## Worked problem: source and drain charges of a saturated nMOS transistor

**Problem.** A model silicon nMOS transistor has width $W$ = 20 µm, length $L$ = 2 µm and oxide thickness $t_{ox}$ = 10 nm. Assumed: relative oxide permittivity $\varepsilon_r$ = 3.9 and threshold voltage $V_T$ = 0.5 V. Bias: $V_{GS}$ = 2.5 V, $V_{DS}$ = 3 V.

(a) Find the channel charges $Q_D$ and $Q_S$ assigned to drain and source.
(b) $V_{GS}$ now rises at 0.01 V/ns with $V_{DS}$ fixed. Find the charging part of the drain current at the given bias.

**Premises.** Strong inversion, drift current, constant mobility $\mu$, uniform $V_T$, no recombination or leakage. Quasi-static: the charge profile at each instant is the dc profile for the voltages of that instant. In saturation the channel ends at $x=L$ with zero charge.

**Conventions.** Source at $x=0$, drain at $x=L$. $q<0$ is the channel charge per area, $V(x)$ the channel voltage relative to the source. $I(x)$ flows from drain to source; $i_D$ and $i_S$ flow into their terminals.

### Solution

**1. Partition.** Charge conservation gives $\partial I/\partial x = W\,\partial q/\partial t$, so

$$I(x)=i_D-\int_x^L W\,\frac{\partial q}{\partial t}\,dx'.$$

Average over $0<x<L$ and exchange the order of integration:

$$i_D=I_T+\frac{dQ_D}{dt},\qquad Q_D=W\int_0^L\frac{x}{L}\,q\,dx.$$

Here $I_T$ is the average of $I=-\mu Wq\,\partial V/\partial x$, which is the dc current for the instantaneous voltages. With $i_S=-I(0)$, likewise

$$i_S=-I_T+\frac{dQ_S}{dt},\qquad Q_S=W\int_0^L\left(1-\frac{x}{L}\right)q\,dx.$$

**2. Profile.** Let $V_{ov}=V_{GS}-V_T$, $C'_{ox}=\varepsilon_r\varepsilon_0/t_{ox}$ and $q=-C'_{ox}V_{ov}\,u$, with $u=1-V/V_{ov}$. Then $u$ falls from 1 at the source to $\eta$ at the drain, where $\eta=1-V_{DS}/V_{ov}$ for $V_{DS}\le V_{ov}$ and $\eta=0$ beyond. The dc current $-\mu WC'_{ox}V_{ov}^2\,u\,du/dx$ is the same at every $x$, so

$$u^2=1-(1-\eta^2)\frac{x}{L}.$$

**3. Integrals.** Change the variable from $x$ to $u$, with $C=WLC'_{ox}$:

$$Q_D=-CV_{ov}\int_\eta^1\frac{2u^2(1-u^2)}{(1-\eta^2)^2}\,du=-CV_{ov}\,\frac{4+8\eta+12\eta^2+6\eta^3}{15(1+\eta)^2},$$

$$Q_S=-CV_{ov}\int_\eta^1\frac{2u^2(u^2-\eta^2)}{(1-\eta^2)^2}\,du=-CV_{ov}\,\frac{6+12\eta+8\eta^2+4\eta^3}{15(1+\eta)^2}.$$

As $V_{DS}\to0$, $\eta\to1$ and both fractions tend to 1/2: an equal split. In saturation $\eta=0$:

$$Q_D=-\tfrac{4}{15}CV_{ov},\qquad Q_S=-\tfrac{6}{15}CV_{ov}.$$

The drain-to-source split is 40/60.

The drain's share of the channel charge shrinks more than the source's as $V_{DS}$ rises from zero. The magnitudes $-Q_D$ and $-Q_S$ are plotted against $V_{DS}$ for the given transistor, with $V_{GS}$ = 2.5 V and $V_T$ = 0.5 V held fixed. The two curves start together at $V_{DS}=0$, separate, and stay constant beyond $V_{DS}=V_{ov}$, where the transistor is saturated.

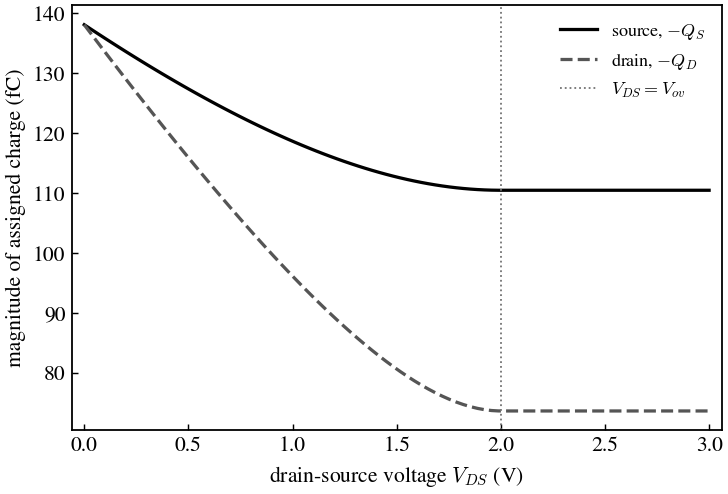

**4. Numbers for (a).**

- $V_{ov}$ = 2.5 V − 0.5 V = 2.00 V, below $V_{DS}$: saturation.
- $C'_{ox}$ = 3.45 fF/µm², so $C$ = 138 fF.
- $Q_D$ = **−73.7 fC**
- $Q_S$ = **−111 fC**
- Total channel charge: −184 fC.

**5. Numbers for (b).** With $\eta=0$ maintained,

$$\frac{dQ_D}{dt}=-\frac{4}{15}\,C\,\frac{dV_{GS}}{dt},$$

which is **−368 nA**. The minus sign means that $i_D$ lies below the dc current $I_T$ for the same instantaneous voltages.